## Constant line energies and the aspect ratio of a {311} defect

### Where the assumption enters

We model a {311} defect as a flat rectangular ribbon of silicon self-interstitials on a {311} plane, with two long sides of length $L$ and two short ends of length $W$. Each unit of area holds the same number of interstitials, so a defect of fixed content has a fixed area $A=LW$. The fault energy of the interior is taken proportional to $A$; it does not depend on the shape and is left out. The equilibrium shape is the one that minimises the remaining energy $E$ at given $A$. We write

$$
s=\sqrt A,\qquad r=\frac LW,\qquad L=s\sqrt r,\qquad W=\frac{s}{\sqrt r},\qquad D=\sqrt{L^2+W^2}.
$$

If the sides carry an energy $e_s$ per length and the ends an energy $e_e>e_s$ per length, the boundary energy is

$$
E_0(r)=2e_sL+2e_eW=2\left(e_s\sqrt r+\frac{e_e}{\sqrt r}\right)s. \tag{1}
$$

The product of the two terms does not depend on $r$, so their sum is least when they are equal. This gives

$$
r_0=\frac{e_e}{e_s},\qquad E_0(r_0)=4\sqrt{Ae_se_e}. \tag{2}
$$

To see what has been assumed, take a general energy $E(L,W)$. A change of shape at fixed area has $dL/L=-dW/W$, so the energy is stationary when

$$
L\,\frac{\partial E}{\partial L}=W\,\frac{\partial E}{\partial W}. \tag{3}
$$

Equation (2) follows from (3) when the two derivatives are the constants $2e_s$ and $2e_e$. The assumption is therefore that a piece of the boundary has an energy per length that does not depend on where the rest of the boundary lies. A ribbon of inserted atoms, however, pushes the crystal apart. Its boundary is a dislocation loop, whose strain field couples separate pieces of the boundary. We now drop the assumption by calculating the energy of that field, while keeping the rectangular outline and the fixed area.

### Elastic energy of the rectangle

Let the crystal be an infinite, isotropic, linearly elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$, containing a single defect. The ribbon opens the medium by a distance $b$ normal to its plane, with no displacement jump along the plane. The cores of the sides and ends have constant energies $c_s$ and $c_e$ per length. These three quantities, and the core width $a$ introduced below, are assumed parameters of the model.

Let $u(\mathbf x)$ be the opening at the point $\mathbf x$ of the plane, with transform $u_{\mathbf k}=\int u\,e^{-i\mathbf k\cdot\mathbf x}\,d^2x$. By mirror symmetry the plane carries no shear traction, and the surface of each half-space is displaced by $u/2$. According to Boussinesq's solution for an isotropic half-space, a pressure component $p_{\mathbf k}$ displaces the surface by $(1-\nu)p_{\mathbf k}/(\mu k)$. Hence $p_{\mathbf k}=\mu k\,u_{\mathbf k}/[2(1-\nu)]$, and the stored energy $\tfrac12\int p\,u\,d^2x$ is

$$
E_{\rm el}=\frac{\mu}{4(1-\nu)}\int\frac{d^2k}{(2\pi)^2}\,k\,|u_{\mathbf k}|^2 . \tag{4}
$$

Let $\chi$ equal one inside the rectangle and zero outside. We choose $u_{\mathbf k}=b\,\chi_{\mathbf k}\,e^{-ka/2}$, which rounds the step at the boundary over a distance of order $a$ and makes (4) converge.

The area integral can be turned into a line integral. First, $k|\chi_{\mathbf k}|^2=|(\nabla\chi)_{\mathbf k}|^2/k$, and $\nabla\chi$ is a delta function on the boundary, directed along the inward normal. Second,

$$
\int\frac{d^2k}{(2\pi)^2}\,\frac{e^{-ka}}{k}\,e^{i\mathbf k\cdot\mathbf R}
=\frac1{2\pi}\int_0^\infty e^{-ka}J_0(kR)\,dk=\frac{1}{2\pi\sqrt{R^2+a^2}} .
$$

The scalar product of two normals equals that of the corresponding tangents. With $R$ the distance between the line elements $d\mathbf l$ and $d\mathbf l'$, we obtain

$$
E_{\rm el}=\frac K2\oint\!\!\oint\frac{d\mathbf l\cdot d\mathbf l'}{\sqrt{R^2+a^2}},\qquad K=\frac{\mu b^2}{4\pi(1-\nu)} . \tag{5}
$$

The coefficient $K$ is an energy per length. Perpendicular edges contribute nothing to (5). Each edge contributes a positive term with itself and a negative term with the opposite edge, which is traversed in the reverse direction. Both terms have the form

$$
G(\ell,d)=\int_0^\ell\!\!\int_0^\ell\frac{dx\,dx'}{\sqrt{(x-x')^2+d^2}}
=2\left[\ell\,\operatorname{arsinh}\frac{\ell}{d}-\sqrt{\ell^2+d^2}+d\right],
$$

and the sum over the four edges is

$$
E_{\rm el}=K\left[G(L,a)-G\!\left(L,\sqrt{W^2+a^2}\right)+G(W,a)-G\!\left(W,\sqrt{L^2+a^2}\right)\right]. \tag{6}
$$

For a core that is narrow compared with the ribbon, $a\ll W\le L$, we use the expansions

$$
G(\ell,a)=2\ell\left(\ln\frac{2\ell}{a}-1\right)+2a-\frac{a^2}{2\ell}+\dots,
$$

$$
G\!\left(\ell,\sqrt{d^2+a^2}\right)=G(\ell,d)-\frac{a^2}{d}\left(\frac{\sqrt{\ell^2+d^2}}{d}-1\right)+\dots
$$

Since $\operatorname{arsinh}(L/W)=\ln[(L+D)/W]$, the terms up to first order in $a$ combine to

$$
E_{\rm el}=2\left[L\ln\frac{2LW}{a(L+D)}+W\ln\frac{2LW}{a(W+D)}+2(D-L-W)\right]K+4Ka . \tag{7}
$$

The first term dropped is $Ka^2[D^3/A^2-3(L+W)/(2LW)]$. The total energy is

$$
E=2c_sL+2c_eW+E_{\rm el}. \tag{8}
$$

For $L\gg W$, equation (7) tends to $2KL\ln(W/a)$. Each long side then has the energy $c_s+K\ln(W/a)$ per length, which depends on the distance to the other side, contrary to the assumption behind (1).

### Separating the constant part

To speak of a correction to (2), we must say which part of the elastic energy is already counted in $e_s$ and $e_e$. We adopt the convention that they are the line energies of a square of the same area. For $L=W=s$, equation (7) gives

$$
E_{\rm el}=4Ks\left(\ln\frac sa-\kappa\right)+4Ka,\qquad \kappa=2-\sqrt2+\ln\frac{1+\sqrt2}{2},
$$

where $\kappa$ = 0.774. We keep the constant $4Ka$ apart and share the rest equally over the perimeter:

$$
e_s=c_s+K\left(\ln\frac sa-\kappa\right),\qquad e_e=c_e+K\left(\ln\frac sa-\kappa\right). \tag{9}
$$

At fixed area these are constants, as (1) requires. The remaining dependence on shape is carried by the function

$$
g(r)=\sqrt2-1+\ln\frac{\sqrt r+\sqrt{r+1/r}}{1+\sqrt2}. \tag{10}
$$

The first logarithm in (7) equals $\ln(s/a)-\kappa+1-g(r)$, and the second equals the same expression with $g(1/r)$. Substitution in (8) gives

$$
E=E_0(r)+2Ks\,h(r)+4Ka, \tag{11}
$$

$$
h(r)=2\sqrt{r+\frac1r}-\sqrt r\,\bigl[1+g(r)\bigr]-\frac{1+g(1/r)}{\sqrt r}.
$$

The function $h$ vanishes at $r=1$, as the convention demands. The term $2Ks\,h(r)$ is the shape dependence that constant line energies leave out.

### The first correction

Differentiating (8) with (7), with $A=LW$ and $D$ varying as well, gives

$$
\frac{\partial E}{\partial L}=2\left[e_s-Kg(r)+K\frac DL\right],\qquad
\frac{\partial E}{\partial W}=2\left[e_e-Kg(1/r)+K\frac DW\right].
$$

The terms in $D$ cancel between the two sides of (3). At fixed area $r\,dE/dr=\tfrac12(L\,\partial E/\partial L-W\,\partial E/\partial W)$, so

$$
r\frac{dE}{dr}=\frac{s}{\sqrt r}\,\Phi,\qquad \Phi=r\,\bigl[e_s-Kg(r)\bigr]-\bigl[e_e-Kg(1/r)\bigr]. \tag{12}
$$

The equilibrium aspect ratio $r_*$ is the zero of $\Phi$ that tends to $r_0$ as $K/e_s\to0$. It satisfies

$$
r_*=\frac{e_e-Kg(1/r_*)}{e_s-Kg(r_*)}=r_0\,\frac{1-\eta\,g(1/r_*)/r_0}{1-\eta\,g(r_*)},\qquad \eta=\frac{K}{e_s}. \tag{13}
$$

The expansion parameter is $\eta$. To first order in $\eta$ at fixed $r_0$, we may put $r_0$ for $r_*$ in the arguments of $g$ and expand the denominator:

$$
\boxed{\;r_*=\frac{e_e}{e_s}\left\{1+\eta\left[g(r_0)-\frac{g(1/r_0)}{r_0}\right]+O(\eta^2)\right\}\;} \tag{14}
$$

The sign follows from (10). For $r>1$ we have $g(r)>\sqrt2-1>0$ and $g(r)>g(1/r)$. The square bracket in (14) thus exceeds $g(r_0)(1-1/r_0)$ and is positive: the elastic coupling makes the ribbon longer and narrower than (2) predicts. Narrowing the ribbon lowers the energy per length of its long sides, a gain that (1) omits.

Because $E_0$ is stationary at $r_0$, a shift of order $\eta$ in $r$ changes the energy at order $\eta^2$. The first-order energy is therefore (11) evaluated at $r_0$:

$$
E(r_*)=4\sqrt{Ae_se_e}\left\{1+\frac{\eta}{\sqrt{r_0}}\left[\frac{h(r_0)}{2}+\frac as\right]+O(\eta^2)\right\}. \tag{15}
$$

Comparison of (11) with (12) shows that $r\,h'(r)=-\tfrac12\sqrt r\,[g(r)-g(1/r)/r]$, which is negative for $r>1$. Since $h(1)=0$, the term in $h(r_0)$ lowers the energy.

The division into a leading term and a correction rests on the convention (9). Adding one number to $g$, and $K$ times that number to both $e_s$ and $e_e$, changes $r_0$ but leaves $\Phi$ and its zero unchanged. The percentages below refer to the calibration on the square.

The aspect ratio also acquires a dependence on size. By (9) and (12), $\partial\Phi/\partial\ln s=K(r-1)$ at fixed $r$. Differentiating the condition $\Phi=0$ gives

$$
\frac{dr_*}{d\ln s}=-\frac{K\,(r_*-1)}{\partial\Phi/\partial r}. \tag{16}
$$

At a minimum with positive curvature, $\partial\Phi/\partial r>0$. An elongated defect of this model therefore has a smaller equilibrium aspect ratio the larger its area.

### Size of the correction for a short defect

Consider a short {311} defect in silicon after 5 min at 670 °C. We suppose that the anneal has left it with an assumed area $A$ = 100 nm² and that its shape has relaxed at that area. We further take the assumed values $b$ = 0.1 nm, $a$ = 0.5 nm, $c_s$ = 1 eV/nm and $c_e$ = 8 eV/nm. The results that follow are those of this model.

The compiled elastic constants of silicon (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. We use them unchanged at the annealing temperature and define the isotropic medium by the Voigt averages

$$
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)},
$$

where $B$ is the bulk modulus. They give $\mu$ = 68.0 GPa, $\nu$ = 0.218 and $K$ = 0.432 eV/nm. The line energies (9) are then $e_s$ = 1.96 eV/nm and $e_e$ = 8.96 eV/nm, so that $\eta$ = 0.220.

With constant line energies, (2) predicts $r_0$ = 4.57, a ribbon 21.4 nm long and 4.68 nm wide, with an energy of 167.6 eV.

For this shape $g(r_0)$ = 0.998 and $g(1/r_0)$ = 0.510. The first correction (14) raises the aspect ratio by 20 %, to 5.46. Solving (13) numerically gives $r_*$ = 5.90, which is 29 % above $r_0$ and corresponds to a length of 24.3 nm and a width of 4.12 nm. The first-order term thus supplies about two thirds of the shift, and the higher orders in $\eta$ supply the rest. Minimising (8) with the unexpanded elastic energy (6) gives 5.86, so the narrow-core expansion affects the ratio by less than one per cent at this area.

The energy changes by a smaller fraction than the shape. With $h(r_0)$ = −0.600, equation (15) lowers it by 2.6 %, to 163.3 eV, while (11) evaluated at $r_*$ gives 162.3 eV. The difference between these two values, 1.03 eV, is the energy released when the ribbon relaxes from $r_0$ to $r_*$. At the annealing temperature $k_BT$ = 0.0813 eV, so the uncorrected shape lies 12.7 $k_BT$ above the minimum, more than ten times the thermal energy.

The table repeats the calculation for two further assumed areas, with the other parameters unchanged.

| $A$ (nm²) | $\eta$ | $r_0$, from (2) | First order, from (14) | Root of (13) | Minimum of (8) with (6) |
|---|---|---|---|---|---|
| 50 | 0.239 | 4.87 | 5.93 | 6.55 | 6.44 |
| 100 | 0.220 | 4.57 | 5.46 | 5.90 | 5.86 |
| 200 | 0.205 | 4.32 | 5.08 | 5.39 | 5.38 |

The equilibrium ratio falls with increasing area, as (16) requires. The relative correction is largest for the smallest defect: the first-order term amounts to 22 % at 50 nm² and 18 % at 200 nm². By (9), $1/\eta=c_s/K+\ln(s/a)-\kappa$, so the parameter that measures the departure from constant line energies decreases as the inverse of the logarithm of the defect's size.

The equilibrium aspect ratio is plotted against the area for the four calculations of the table, with $b$ = 0.1 nm, $a$ = 0.5 nm, $c_s$ = 1 eV/nm and $c_e$ = 8 eV/nm held fixed. All four curves fall as the defect grows; constant line energies give the lowest ratio throughout, and the first-order term recovers more than half of the gap to the full result. The root of (13) departs from the minimum found with the unexpanded energy (6) only at the smallest areas, where the core is no longer narrow compared with the ribbon.

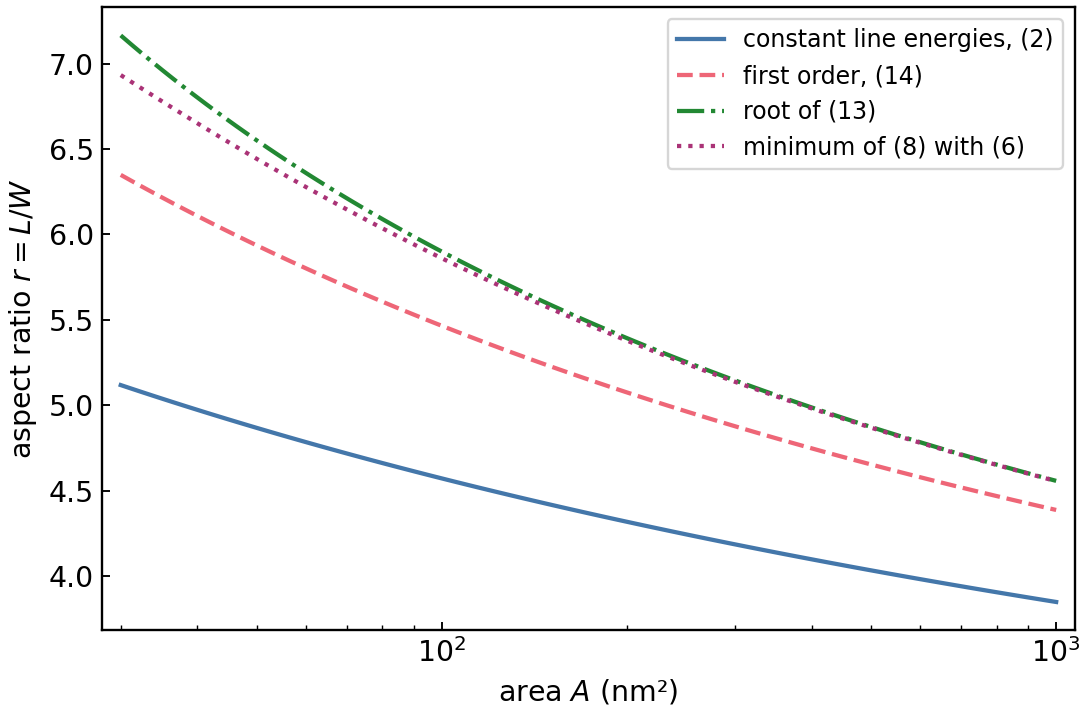

